Best ion energy for cleaning at fixed ion power

A fixed ion power can be delivered to a chamber deposit as many slow ions or as few fast ones. Suppose the yield of an ion grows with the square root of its energy E above a threshold Et. Ions below the threshold then remove nothing, and very fast ions use up power faster than they gain yield. Between these extremes the removal per unit ion power has a single maximum, at E = 4Et.

1. Premises and conventions

The derivation rests on five premises.

Premise 1, the deposit. The deposit is a film of uniform thickness d that covers an area A. It contains n formula units per unit volume. A formula unit is the group of atoms in the chemical formula, so for titanium nitride it is one Ti atom plus one N atom. All amounts removed are counted in formula units.

Premise 2, the ions. Ions of one species, each carrying one positive elementary charge e, strike the film at a fixed angle. Their flux Γ is the number that arrive per unit film area and unit time. It is uniform over the film and constant during the clean. Every ion has the same kinetic energy E > 0 at impact. The ion current to the film is I = eAΓ.

Premise 3, the yield law. The yield Y is the mean number of formula units removed per incident ion. It is taken to be

Y(E) = C(√E − √Et) for E > Et,
Y(E) = 0 for E ≤ Et.   (1)

The threshold energy Et and the coefficient C are positive constants of the pair of ion and deposit. The yield is a pure number, so with energies in eV the coefficient C has the unit eV^(−1/2).

Premise 4, ion-limited removal. The ions act independently, and their yields add. The constants C and Et do not depend on the flux, on the time or on the thickness that remains. Any neutral reactant that the removal needs is present in sufficient supply at every flux considered. Nothing is removed without ions, and nothing that has been removed returns to the film.

Premise 5, fixed ion power. The ion power P is the kinetic energy that the ions bring to the film per unit time. Since AΓ ions arrive per unit time and each brings the energy E,

P = AΓE.   (2)

Flux and energy can be set independently, and they are set together so that P keeps a prescribed value. Here P means the power that arrives at the film as ion kinetic energy; the power spent in making the ions is not part of it.

Sections 2 to 6 use these five premises as they stand. Sections 7, 8 and 9 each change one of them.

2. From the yield to the cleaning time

Let R be the number of formula units removed from the whole film per unit time. By Premise 4 it is the number of ions arriving per unit time multiplied by the yield of each:

R = AΓY(E).   (3)

Premise 5 ties the flux to the energy. Solving (2) for Γ, and inserting the result in I = eAΓ, gives

Γ = P/(AE),   I = eP/E.   (4)

Doubling the ion energy at fixed power therefore halves both the flux and the current. Substituting (4) in (3) cancels the area:

R = Pη(E),   where η(E) = Y(E)/E.   (5)

We call η the removal efficiency. It is the removal rate per unit ion power, or equivalently the number of formula units removed per unit of ion energy delivered. Its unit is 1/eV, and its reciprocal is the ion energy spent on each formula unit.

A layer of thickness z holds nAz formula units. Removing R of them per unit time thins the film at the speed v = R/(nA). This speed is constant, because the flux is steady and the yield does not depend on the remaining thickness. For E > Et the film is therefore gone after the time t = d/v:

v = Pη/(nA),   t = nAd/(Pη).   (6)

In (6) the quantities P, n, A and d are fixed, and the ion energy enters through η alone. The greatest removal rate, the greatest thinning speed and the shortest cleaning time thus occur at one and the same energy, the one that maximises η. That energy also minimises the total ion energy Pt = nAd/η that the clean delivers to the surface.

3. The maximum of the efficiency

For E ≤ Et the efficiency is zero. For E > Et, dividing (1) by E gives

η(E) = C(√E − √Et)/E = C[E^(−1/2) − √Et · E^(−1)].   (7)

This expression is positive for all E > Et. It tends to zero as E falls to Et, because the yield vanishes there. It also tends to zero as E grows without bound, because both powers of E in the bracket do.

Differentiate the two terms with the power rule, and then put them over the common denominator 2E²:

dη/dE = C[−(1/2)E^(−3/2) + √Et · E^(−2)]
      = C(2√Et − √E)/(2E²).   (8)

The factor C/(2E²) is positive, so the slope has the sign of 2√Et − √E. The efficiency rises while √E < 2√Et, is stationary at √E = 2√Et, and falls for all larger energies. The stationary point is therefore the greatest value over the whole energy range, and there is no second one. Squaring √E = 2√Et gives the best ion energy:

Eopt = 4Et.   (9)

At this energy the yield is C(2√Et − √Et). Dividing it by 4Et gives the greatest efficiency:

Yopt = C√Et,   ηmax = C√Et/(4Et) = C/(4√Et).   (10)

Equations (9) and (10) are the central result. Putting them into (4) and (6) gives the flux to be set and the shortest time that the power P allows:

Γopt = P/(4AEt),   tmin = 4nAd√Et/(CP).   (11)

Three consequences can be read from these formulas. First, the best energy depends on the threshold and on nothing else in the problem: the coefficient C, the power, the area and the amount of deposit are all absent from (9). Second, a change of chemistry that doubles C at the same threshold halves the cleaning time and leaves the best energy where it was. Third, a deposit with four times the threshold and the same C needs four times the ion energy, and at the same power it takes twice as long to clear.

The maximum can also be established without differentiation. For E > Et, subtract (7) from ηmax and use the common denominator 4E√Et:

ηmax − η(E) = C[E − 4√Et·√E + 4Et]/(4E√Et)
            = C(√E − 2√Et)²/(4E√Et).   (12)

The right side is a square multiplied by a positive factor. It is zero at E = 4Et and positive at every other energy above the threshold. At or below the threshold η is zero and so is less than ηmax as well. Multiplying η ≤ ηmax by E gives a bound that holds for every E > 0:

Y(E) ≤ ηmax·E,   (13)

with equality at E = 4Et and strict inequality elsewhere. On a plot of yield against energy, the straight line through the origin with slope ηmax touches the yield curve at 4Et and lies above it at all other positive energies.

4. Where the factor four comes from

Raise the ion energy by a small fraction at fixed power. By (4) the flux falls by the same fraction, to first order. The yield rises by that fraction multiplied by the logarithmic slope S = d(ln Y)/d(ln E). From (1), dY/dE = C/(2√E), and so

S = (E/Y)·dY/dE = √E/[2(√E − √Et)] = 1/[2(1 − √(Et/E))].   (14)

Taking the logarithm of R = PY/E and differentiating gives d(ln R)/d(ln E) = S − 1. A higher energy pays as long as S > 1, that is, as long as the fractional gain in yield exceeds the fractional loss in flux.

Just above the threshold S is arbitrarily large, because a small step in energy multiplies a yield that is close to zero. As E increases, S falls steadily towards 1/2, the logarithmic slope of a pure square root. It passes through 1 where 1 − √(Et/E) = 1/2. The balance thus lies where √E is twice √Et, and squaring this factor two gives the factor four.

The maximum is a consequence of the fixed power. If the flux were held fixed instead, (3) would make R proportional to Y, which rises at every energy above the threshold. The ion power would then rise too, in proportion to E.

The same reasoning shows how to use additional power. Start at the optimum and make the power four times as large. If this is done through the flux, (3) gives four times the removal rate. If it is done through the energy, E becomes 16Et and the yield becomes C(4√Et − √Et) = 3C√Et, which gives three times the rate. Under the five premises, additional power is best spent on flux while the energy stays at 4Et.

5. The loss away from the optimum

Define the reduced energy x = E/Et and the relative efficiency f = η/ηmax. Dividing (7) by (10) cancels C and leaves, for x ≥ 1,

f(x) = 4(√x − 1)/x = 1 − (1 − 2/√x)².   (15)

The second form follows from the first because (1 − 2/√x)² = 1 − 4/√x + 4/x. Every deposit that obeys the premises thus has the same curve f(x). By (6) the cleaning time at any energy above the threshold is t = tmin/f. Some values of (15) are:

x = E/Et | f = η/ηmax | t/tmin
16/9 | 3/4 | 4/3
9/4 | 8/9 | 9/8
4 | 1 | 1
9 | 8/9 | 9/8
16 | 3/4 | 4/3

To turn (15) into a process window, choose the largest acceptable fractional loss of efficiency, L, with 0 < L < 1. The requirement f ≥ 1 − L is equivalent to (1 − 2/√x)² ≤ L. Taking the square root gives

1 − √L ≤ 2/√x ≤ 1 + √L.

All three members are positive, so we may take reciprocals, which reverses the inequalities, and then square. With E = xEt and Eopt = 4Et the window is

Elow ≤ E ≤ Ehigh,
Elow = Eopt/(1 + √L)²,   Ehigh = Eopt/(1 − √L)².   (16)

Since 1 + √L < 2, the lower edge lies above the threshold, and (15) applies throughout the window.

The two sides of the maximum are not alike. Take a factor k with 1 < k ≤ 4, and compare an energy that is too high by this factor with one that is too low by the same factor. The limit on k keeps the lower energy at or above the threshold. Setting x = 4k and x = 4/k in (15) gives the two losses:

1 − f(4k) = (1 − 1/√k)²,
1 − f(4/k) = (√k − 1)² = k(1 − 1/√k)².   (17)

Setting the energy too low by a factor k therefore loses k times as much efficiency as setting it too high by that factor. An error in the threshold passes straight into the setting E = 4Et. Overestimating Et by a given factor is thus less costly than underestimating it by the same factor.

6. Finding the threshold from two cleaning times

The best energy can be obtained without knowing C, n, A or d. Clear two identical films at the same ion power, one at the energy E₁ and one at E₂, with Et < E₁ < E₂. Call the two cleaning times t₁ and t₂. By (5) and (6), each run has the yield Y = nAdE/(Pt). In the ratio ρ of the two yields the common factor nAd/P cancels:

ρ = Y(E₂)/Y(E₁) = E₂t₁/(E₁t₂).   (18)

The yield law gives the same ratio as ρ = (√E₂ − √Et)/(√E₁ − √Et), which is greater than 1. Multiplying out gives ρ√E₁ − ρ√Et = √E₂ − √Et. Collecting the terms in √Et and dividing by ρ − 1 gives

√Et = (ρ√E₁ − √E₂)/(ρ − 1).   (19)

The best energy is four times the square of this expression.

7. A source with limited current

Now add to Premise 5 the restriction that the ion current cannot exceed a value Imax. By (4), delivering the prescribed power then requires E ≥ eP/Imax.

If eP/Imax ≤ 4Et, the optimum (9) is within reach and nothing changes. If eP/Imax > 4Et, all the allowed energies lie on the falling side of the efficiency curve, by (8). The lowest allowed energy is then the best one. The two cases combine to

Ebest = the larger of 4Et and eP/Imax.   (20)

In the second case the source runs at its greatest current, and the cleaning time is tmin/f with f taken from (15) at x = Ebest/Et.

8. Ions with a spread of energies

Return to an unrestricted current and change Premise 2 instead. Let a fraction pᵢ > 0 of the ions arrive with the energy Eᵢ > 0, where the fractions add up to 1. The mean energy is Em = Σ pᵢEᵢ, and the ion power is P = AΓEm. The yields add by Premise 4, so the mean yield is Ym = Σ pᵢY(Eᵢ) and the removal rate is R = AΓYm. The removal per unit ion power is now ηm = R/P = Ym/Em.

Apply the bound (13) to each term of Ym:

ηm = Σ pᵢY(Eᵢ)/Em ≤ ηmax·Σ pᵢEᵢ/Em = ηmax.   (21)

Equality requires equality in every term, which means that every Eᵢ equals 4Et. No mixture of energies removes more per unit ion power than a single energy of 4Et, and any mixture of different energies removes less.

The size of the loss can be derived for two equal groups of ions. Let half of the ions have the energy (1 + b)Em and half the energy (1 − b)Em. The relative spread b is held fixed while Em is varied, and we take 0 ≤ b < 1/√2. When both groups are above the threshold, averaging (1) over them gives

Ym = C(κ√Em − √Et),   κ = [√(1 + b) + √(1 − b)]/2.   (22)

Squaring κ gives κ² = [1 + √(1 − b²)]/2, which is 1 at b = 0 and less than 1 for b > 0.

Equation (22) can be rewritten as Ym = κC[√Em − √(Et/κ²)]. This is the yield law (1) again, with C replaced by κC and Et replaced by Et/κ². Making the same replacements in (9) and (10) gives

Em,opt = 4Et/κ²,   ηm,max = κ²·ηmax.   (23)

Two checks complete the argument. First, the slower group must be above the threshold at this optimum, as was supposed. Its energy is 4(1 − b)Et/κ², which is at least 4(1 − b)Et. That exceeds Et because b < 1/√2 < 3/4.

Second, a setting with the slower group at or below the threshold must not do better. In such a setting the faster group supplies the whole yield, and (13) gives Ym ≤ (1/2)(1 + b)Em·ηmax. The efficiency is then at most (1 + b)ηmax/2. For b < 1/√2 we have b < √(1 − b²), so this is less than κ²·ηmax.

Equation (23) is therefore the greatest efficiency over all mean energies. The spread raises the best mean energy by the factor 1/κ² and lengthens the shortest cleaning time by the same factor.

9. A power budget that includes making the ions

Return to a single ion energy and change what Premise 5 holds fixed. Suppose that each ion delivered to the film costs a constant energy Ec ≥ 0 in addition to its impact energy. Let the fixed quantity be the supplied power Ps = AΓ(E + Ec). By (3), the removal per unit supplied power is ηs = Y/(E + Ec).

Write u = √E and a = √Et. Since u increases with E, maximising over u is the same as maximising over E. Above the threshold

ηs = C(u − a)/(u² + Ec).   (24)

The quotient rule gives

dηs/du = C[(u² + Ec) − 2u(u − a)]/(u² + Ec)²
       = C(Ec + 2au − u²)/(u² + Ec)².   (25)

The numerator is a downward parabola in u with the roots a ± √(a² + Ec). The root with the minus sign is zero or negative, and the root with the plus sign is greater than a. The slope is thus positive from the threshold up to the larger root and negative beyond it, so that root is the maximum.

At the maximum the first line of (25) gives u² + Ec = 2u(u − a). Inserting this in (24) leaves ηs = C/(2u). In terms of energies,

Es,opt = [√Et + √(Et + Ec)]²,
ηs,max = C/{2[√Et + √(Et + Ec)]}.   (26)

For Ec = 0 these reduce to (9) and (10). For Ec > 0 the best energy is greater than 4Et, because a fixed cost per ion favours fewer ions with a higher yield each. The setting 4Et thus belongs to a fixed ion power, and (26) belongs to a fixed supplied power with a constant cost per ion.

10. Numerical illustration: chlorine ions on a titanium nitride residue

Consider a model residue of titanium nitride cleaned by Cl⁺ ions under Premises 1 to 5. Its three material parameters are assumed round values: a threshold Et = 25 eV, a yield coefficient C = 0.1 eV^(−1/2), and a density n = 5 × 10²² formula units per cm³. The results that follow are those of this model and are not data for real titanium nitride. The residue is 100 nm thick and covers 1000 cm², and the ion power is held at 150 W.

Equations (9) and (10) give

Eopt = 100 eV,
Yopt = 0.500 formula units per ion,
ηmax = 0.00500 formula units per eV.

Each formula unit removed thus costs 200 eV of ion energy. By (4), delivering the power at this energy takes an ion current of 1.50 A, which is a flux of 9.36 × 10¹⁵ ions per cm² per second.

The residue holds nAd = 5.00 × 10²⁰ formula units. By (6) it thins at 0.936 nm/s, and by (11) it is cleared in tmin = 107 s. The ions deliver a total of 16.0 kJ during the clean.

At other energies and the same ion power, equations (4), (1), (15) and (6) give:

E (eV) | I (A) | Y | f | t (s)
40 | 3.75 | 0.132 | 0.662 | 161
60 | 2.50 | 0.275 | 0.915 | 117
100 | 1.50 | 0.500 | 1 | 107
200 | 0.750 | 0.914 | 0.914 | 117
400 | 0.375 | 1.50 | 0.750 | 142
800 | 0.188 | 2.33 | 0.582 | 183

The yield rises from each row to the next, while the cleaning time passes through its minimum in the third row. At 800 eV each ion removes 4.66 times as much as at the optimum, but the current is smaller by a factor of 8, so the clean takes 1.72 times as long.

For an accepted loss L = 0.1, the window (16) runs from 57.7 eV to 214 eV. It extends 42.3 eV below the optimum and 114 eV above it. Anywhere inside it the residue clears in at most 119 s.

The ion energy E is varied along a logarithmic axis in the plot of the relative efficiency f, with the threshold held at Et = 25 eV and the ion power at 150 W. The curve rises steeply from zero at the threshold, reaches its maximum at 100 eV and falls more slowly beyond it. It crosses the level 1 − L = 0.90 at the two edges of the window, which even on this axis extends further above the optimum than below it.

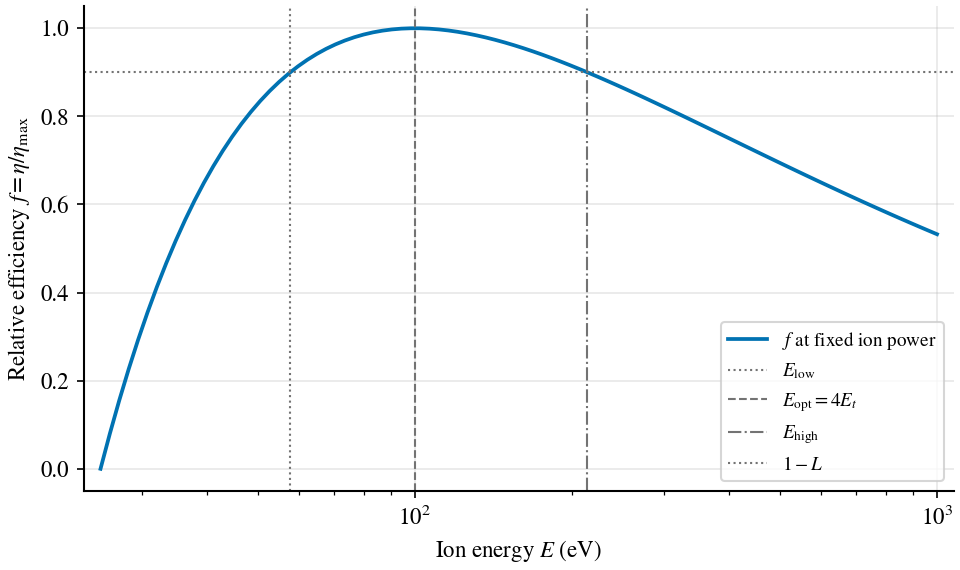

The three changes of premise can be applied to this residue one at a time. If the source is limited to 1 A, the optimum current is out of reach. Equation (20) then sets the energy at 150 eV, where f = 0.966 and the clean takes 111 s.

If the ions arrive in two equal groups with an assumed relative spread b = 0.5, then κ² = 0.933. By (23) the best mean energy is 107 eV, and the clean takes 114 s.

Finally, let the 150 W be a supplied power that must also cover an assumed cost Ec = 75 eV per ion. The cleaning time is then nAd/(Ps·ηs). Staying at 100 eV gives 187 s, and moving to the optimum (26), at 225 eV, shortens the clean to 160 s.